How warm must a nitride exhaust line be if ΔH and ΔS of NH₄Cl depend on temperature?

Question

I want to keep solid ammonium chloride out of the exhaust line of a furnace that deposits silicon nitride from hexachlorodisilane and ammonia. The line is at 0.5 Torr. The criterion I have says that the solid cannot form on a wall whose temperature satisfies

T ≥ ΔH / [ΔS − R ln(p(NH₃) p(HCl)/P°²)].

Here ΔH and ΔS belong to NH₄Cl(s) → NH₃(g) + HCl(g), R is the gas constant, P° is the standard pressure, and the partial pressures follow from the conversion of the precursor.

I would like to insert ΔH and ΔS for room temperature, although the wall is going to be heated. At which step does the derivation treat them as constants? What is the first correction if they are not constant, and how large is it at my pressure? Would it be enough to correct ΔH to the wall temperature? A worked model with round parameters would do.

Answer

Treating ΔH and ΔS as constants amounts to setting the heat capacity change of the reaction, ΔCp, to zero. If ΔCp is negative, the true threshold lies above the one from your formula, so the formula errs on the unsafe side. For the model worked out below the shift is about one kelvin. Correcting ΔH alone gives a shift of the wrong sign.

1. The criterion before the assumption is made

These premises stay in force throughout:

(a) The gas is an ideal mixture at a fixed total pressure P.

(b) The deposit is a pure solid of one phase with a flat surface, and its chemical potential is taken at its standard value, independent of pressure.

(c) The gas next to the wall has the wall temperature T. Until solid forms, it has the composition with which it left the furnace.

(d) Formation of the salt is the one reaction allowed in the line.

All reaction quantities are per mole of salt and refer to the direction solid → gases, so ΔH is positive. Each gas has the chemical potential μ = μ°(T) + RT ln(p/P°). Define

Q = p(NH₃) p(HCl)/P°²

and let g be the chemical potential of the two gases minus that of the solid:

g(T) = ΔH°(T) − T ΔS°(T) + RT ln Q.   (1)

With the equilibrium constant K, defined by RT ln K = −ΔH° + T ΔS°, the same quantity reads

g(T) = RT ln(Q/K).   (2)

Depositing a small amount dn of solid changes the Gibbs energy by −g dn. At fixed temperature and pressure the second law therefore allows deposition where g > 0 and forbids it where g < 0. The threshold is g = 0, or Q = K.

By (a) and (c), Q does not depend on the wall temperature. Cooling the gas raises its density, but the mole fractions and the total pressure, and with them the partial pressures, stay the same. Provided that ΔS°(T) − R ln Q is positive, the condition g ≤ 0 can be rearranged to

T ≥ ΔH°(T) / [ΔS°(T) − R ln Q].   (3)

Nothing has yet been assumed about how ΔH° and ΔS° vary. The price is that (3) has the unknown T on both sides.

2. Where the assumption enters

It enters at the next step, when ΔH°(T) and ΔS°(T) on the right of (3) are replaced by their values ΔHᵣ and ΔSᵣ at a reference temperature Tᵣ. Write

σ = ΔSᵣ − R ln Q,

which is the entropy gained at Tᵣ when one mole of the solid evaporates into the gas at its actual partial pressures. The threshold then becomes explicit:

T₀ = ΔHᵣ/σ.   (4)

This is your formula. In terms of (1), the curve g(T) has been replaced by the straight line σ(T₀ − T). That line is the tangent to the curve at Tᵣ, because dg/dT = −[ΔS°(T) − R ln Q], which equals −σ there. Your formula follows the tangent from Tᵣ to its zero, and the correction we want comes from the curvature that the tangent leaves out. I take T₀ > Tᵣ from here on, as befits a heated line.

3. Dropping the assumption

Let ΔCp = Cp(NH₃) + Cp(HCl) − Cp(solid), with molar heat capacities at constant pressure. Kirchhoff's relations are

dΔH°/dT = ΔCp,   dΔS°/dT = ΔCp/T.

One function governs both derivatives, so ΔH° cannot vary while ΔS° stays fixed. Integrating from Tᵣ to T, with u as the running temperature, gives

ΔH°(T) = ΔHᵣ + ∫ ΔCp(u) du,

ΔS°(T) = ΔSᵣ + ∫ [ΔCp(u)/u] du.

Insert these in (1) and use ΔHᵣ = σT₀:

g(T) = σ(T₀ − T) − ∫ ΔCp(u) (T/u − 1) du,   (5)

again with the integral running from Tᵣ to T. The first term is the tangent, and the second is everything that the assumption discarded.

The simplest way to go beyond ΔCp = 0 is a constant ΔCp; section 8 lifts this restriction too. The integral in (5) is then ΔCp times

φ(T) = ∫ (T/u − 1) du = T ln(T/Tᵣ) − (T − Tᵣ).   (6)

The function φ has the dimension of a temperature. It vanishes at Tᵣ, its slope is ln(T/Tᵣ), and its second derivative is 1/T, so it is positive and increasing above Tᵣ. The integrand in (6) is (T − u)/u, and replacing its denominator by T or by Tᵣ gives

(T − Tᵣ)²/(2T) ≤ φ(T) ≤ (T − Tᵣ)²/(2Tᵣ).

The discarded term is thus quadratic in the distance from the reference temperature. The linear terms of ΔH° and of TΔS° that contain ΔCp have cancelled, because Kirchhoff's relations say dΔH° = T dΔS°.

Introduce the dimensionless parameter

ε = −ΔCp/σ.

Equation (5) becomes g(T) = σ[T₀ − T + εφ(T)], and the minimum wall temperature Tₘ, at which g vanishes, obeys

Tₘ = T₀ + εφ(Tₘ).   (7)

4. The first correction

Write Tₘ = T₀ + δ₁ + δ₂ + …, where δ₁ is of first order in ε and δ₂ of second order. On the right of (7), expand φ(Tₘ) = φ(T₀) + δ₁ ln(T₀/Tᵣ) + … and compare orders. The first order gives the correction you asked for:

δ₁ = εφ(T₀) = −(ΔCp/σ) [T₀ ln(T₀/Tᵣ) − (T₀ − Tᵣ)].   (8)

The second order gives

δ₂ = ε ln(T₀/Tᵣ) δ₁.   (9)

Since φ(T₀) and σ are positive, δ₁ has the sign opposite to ΔCp. If the solid has a larger heat capacity than the two gases together, then ΔCp < 0 and the wall must be warmer than T₀. If it has a smaller one, T₀ already contains a margin.

Equation (8) also answers the question about correcting ΔH alone. Changing the numerator of (4) by ΔCp(T₀ − Tᵣ) shifts the threshold by

δ(H) = −ε(T₀ − Tᵣ).

Changing the denominator by ΔCp ln(T₀/Tᵣ) shifts it, to first order, by

δ(S) = +εT₀ ln(T₀/Tᵣ).

Their sum is δ₁. The two have opposite signs, and the entropy part is the larger in magnitude, since the difference of the magnitudes is |ε|φ(T₀). Keeping δ(H) and omitting δ(S) therefore moves the threshold in the wrong direction.

5. A bound on what the first correction leaves out

Let the premises hold in a window from Tᵣ to an upper temperature Tᵤ, with T₀ inside it, and suppose that

q = |ε| ln(Tᵤ/Tᵣ) < 1   and   T₀ + |ε|φ(Tᵤ) < Tᵤ.   (10)

The slope of g is −σ[1 − ε ln(T/Tᵣ)]. By the first condition it is negative throughout the window, which is also the proviso needed for (3). At Tᵣ the function g is positive, and by the second condition it is negative at Tᵤ. So g has a single zero Tₘ in the window, and no solid can form between Tₘ and Tᵤ.

Call the full shift δ = Tₘ − T₀. Subtracting (8) from (7) gives δ − δ₁ = ε[φ(Tₘ) − φ(T₀)]. The slope of φ is at most ln(Tᵤ/Tᵣ) in the window, so the mean value theorem gives |δ − δ₁| ≤ q|δ|, and hence |δ| ≤ |δ₁|/(1 − q). For ε > 0, equation (7) puts Tₘ above T₀, so that φ(Tₘ) > φ(T₀) and δ exceeds δ₁. In that case the shift is bracketed:

δ₁ ≤ δ ≤ δ₁/(1 − q).   (11)

6. The size of the correction in your exhaust

First we need Q. Model the furnace by the overall reaction

3 Si₂Cl₆ + 8 NH₃ → 2 Si₃N₄(s) + 18 HCl + 3 H₂.

Feed r moles of ammonia per mole of Si₂Cl₆, with no diluent. Let a fraction X of the Si₂Cl₆ react in this way, and let the remaining feed pass through unchanged. Per mole of Si₂Cl₆ fed, the exhaust carries 1 − X moles of precursor, X moles of hydrogen, and

a = r − 8X/3 moles of NH₃,

b = 6X moles of HCl.

The total amount of gas is n = 1 + r + 10X/3. The partial pressures are p(NH₃) = Pa/n and p(HCl) = Pb/n, so

Q = (P/P°)² ab/n².   (12)

Take P = 0.5 Torr, P° = 100 kPa, r = 20 and X = 0.5. Then p(NH₃) = 0.412 Torr, p(HCl) = 0.0662 Torr and Q = 4.84 × 10⁻⁸.

For the salt I use a model solid with assumed, round parameters: ΔHᵣ = 180 kJ/mol and ΔSᵣ = 290 J/(mol K) at Tᵣ = 300 K, and a constant ΔCp = −20 J/(mol K). The window is assumed to reach Tᵤ = 500 K. All the results that follow belong to this model and are not data for real ammonium chloride.

The pressure term is −R ln Q = 140.0 J/(mol K), which makes σ = 430.0 J/(mol K). Your formula gives

T₀ = 418.56 K.

This lies 118.6 K above the reference temperature, while φ(T₀) is 20.8 K. The expansion parameter is ε = 0.0465. From (8) and (9),

δ₁ = 0.969 K,   δ₂ = 0.015 K.

Both conditions (10) are met, with q = 0.0238, so (11) confines the full shift between 0.969 K and 0.993 K. Solving g = 0 numerically gives δ = 0.984 K, or

Tₘ = 419.55 K.

The first correction accounts for 98.4% of the full shift.

The two parts of δ₁ are δ(H) = -5.51 K and δ(S) = 6.48 K. Each is more than five times as large as their sum. Had you corrected ΔH alone, you would have set the wall 6.5 K below the threshold, which is worse than making no correction at all.

The negative δ(H) and the positive δ(S) largely cancel at every pressure in the figure, leaving a small positive sum δ₁ that nearly coincides with the full shift δ. The curves show these four shifts against the exhaust pressure P for the model salt, with ΔCp = −20 J/(mol K), r = 20 and X = 0.5 held fixed. All four grow in magnitude with P, and correcting ΔH alone moves the threshold the wrong way throughout.

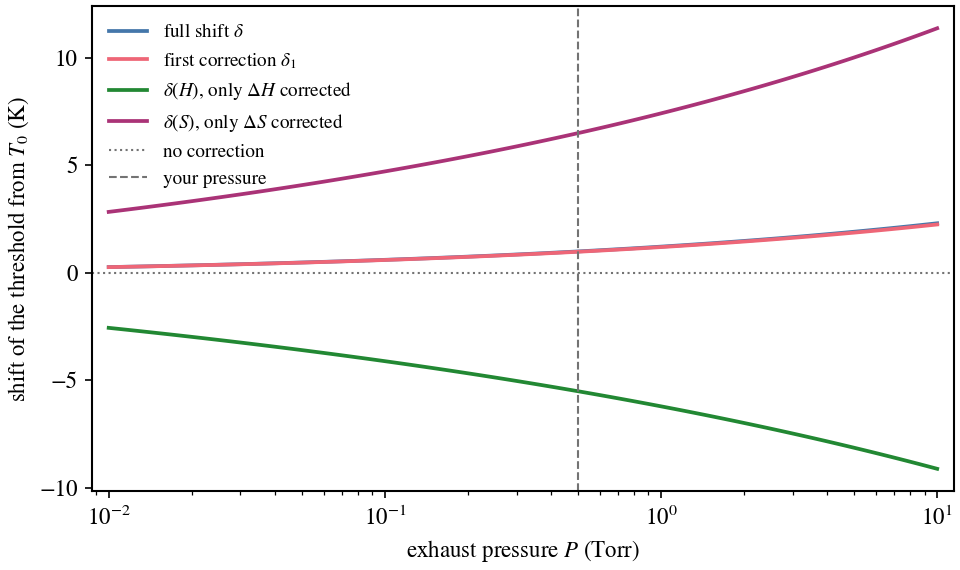

Repeating the calculation for several conversions at the same pressure and feed ratio gives:

X = 0.1:   p(HCl) = 0.0141 Torr,   T₀ = 407.28 K,   δ₁ = 0.78 K,   Tₘ = 408.07 K

X = 0.5:   p(HCl) = 0.0662 Torr,   T₀ = 418.56 K,   δ₁ = 0.97 K,   Tₘ = 419.55 K

X = 1.0:   p(HCl) = 0.123 Torr,   T₀ = 422.46 K,   δ₁ = 1.04 K,   Tₘ = 423.52 K

The correction grows with Q for two reasons. A larger Q lowers σ, which raises ε, and it moves T₀ farther from Tᵣ, which raises φ(T₀). Across these conversions the threshold itself moves by 15.4 K, more than ten times the largest of the three corrections.

7. What a shift of one kelvin means for the deposit

Return to X = 0.5 and suppose that the wall is held at the uncorrected T₀. There g = σδ₁, so by (2) the saturation ratio Ω = Q/K is given by

ln Ω = σδ₁/(RT₀) = −ΔCp φ(T₀)/(RT₀).   (13)

In the model Ω = 1.127. The gas that your formula calls saturated is supersaturated by 13%, although the temperature is wrong by no more than 0.24%.

The two figures are connected by the weak dependence of the threshold on Q. Differentiating (4) gives

dT₀/d(ln Q) = RT₀²/ΔHᵣ = 8.09 K,

and (13) can be rewritten as δ₁ = (RT₀²/ΔHᵣ) ln Ω. To first order, then, the heat capacity term acts like multiplying Q by Ω. Since Q is proportional to P², it is equivalent to a rise of 6.2% in the exhaust pressure. By (4) it is also equivalent to raising ΔHᵣ by σδ₁ = 0.42 kJ/mol. An uncertainty larger than these in your pressure or in your enthalpy moves the threshold by more than δ₁.

We can also find how much solid this supersaturation can yield. Let the gas flow along a line at T₀ and P, and let y moles of salt have been deposited per mole of Si₂Cl₆ fed. Each mole of salt removes one mole of each gas, so

Q(y) = (P/P°)² (a − y)(b − y)/(n − 2y)².

Its logarithmic derivative is −1/(a − y) − 1/(b − y) + 4/(n − 2y). For positive v and w one has 1/v + 1/w ≥ 4/(v + w), and here (a − y) + (b − y) is less than n − 2y because other gases are present. The derivative is therefore negative: deposition lowers Q, and it stops when Q(y) has fallen to K = Q(0)/Ω. With the abbreviation k = ab/(Ωn²), that condition is (a − y)(b − y) = k(n − 2y)², or

(1 − 4k)y² − (a + b − 4kn)y + ab − kn² = 0.   (14)

The root between 0 and b is y = 0.502. In the model, up to 17% of the HCl can thus end up as solid in a line held at T₀, the limit being reached if the gas comes to equilibrium with the wall. In a line held at Tₘ none can.

8. If ΔCp itself depends on temperature

Go back to (5) and evaluate the integral at T = T₀, which is correct to first order in ΔCp. This gives

δ₁ = −(1/σ) ∫ ΔCp(u) (T₀/u − 1) du,   (15)

with the integral running from Tᵣ to T₀. So (8) remains valid if ΔCp is read as an average over that interval with the weight T₀/u − 1. The weight is largest at Tᵣ and vanishes at T₀. In the example, the colder half of the interval carries 78% of it, so the heat capacities near the reference temperature count for more than those near the wall temperature.

The weight is nowhere negative, and this yields a bound that needs neither the sign nor the shape of ΔCp. Suppose that |ΔCp| ≤ C throughout the window. The integral in (5) is then at most Cφ(T) in magnitude, and the slope of g differs from −σ by at most Cσ⁻¹ ln(Tᵤ/Tᵣ) times σ. If the conditions (10) hold with C/σ in place of |ε|, there is again a single threshold in the window. It obeys

|δ| ≤ (C/σ) φ(Tₘ) ≤ (C/σ) [φ(T₀) + |δ| ln(Tᵤ/Tᵣ)],

and solving for |δ| gives

|δ| ≤ Cφ(T₀) / [σ − C ln(Tᵤ/Tᵣ)].   (16)

With an assumed limit C = 40 J/(mol K) the conditions are met, and at X = 0.5 the threshold lies within 2.03 K of T₀, whatever ΔCp does inside that limit.

9. How to set the wall temperature

If you know ΔCp, use your formula twice. The first pass gives T₀. Then bring both ΔH° and ΔS° to T₀ with Kirchhoff's relations and insert them again. For constant ΔCp the second pass gives

T₁ = [ΔHᵣ + ΔCp(T₀ − Tᵣ)] / [σ + ΔCp ln(T₀/Tᵣ)] = T₀ + δ₁/[1 − ε ln(T₀/Tᵣ)].   (17)

This is the zero of the tangent to g drawn at T₀, that is, one step of Newton's method. Expanding the last fraction in ε reproduces both δ₁ and δ₂. In the example T₁ = 419.55 K, which differs from the numerical root by 5.5 × 10⁻⁵ K.

If you know just a limit on |ΔCp| and do not know the conversion, combine (16) with the largest possible Q. From (12),

d(ln Q)/dX = 1/X − 8/(3r − 8X) − 20/(3 + 3r + 10X).

For 0 < X ≤ 1 and r = 20, the right side is at least 1 − 8/(3r − 8) − 20/(3 + 3r) = 0.529, which is positive. So Q is largest at full conversion. By (1), g increases with Q at every temperature, and a wall that stays clean at X = 1 stays clean at any lower conversion.

At X = 1 the uncorrected threshold is 422.46 K, the conditions (10) hold with C/σ in place of |ε|, and (16) allows a shift of at most 2.18 K. Add the two and round up to the next kelvin. Under premises (a) to (d), and for the furnace model of section 6 with r = 20, the model salt cannot form in the 0.5 Torr exhaust, at any conversion and for any ΔCp within the assumed limit, if every part of the wall is kept between 425 K and the top of the window at 500 K.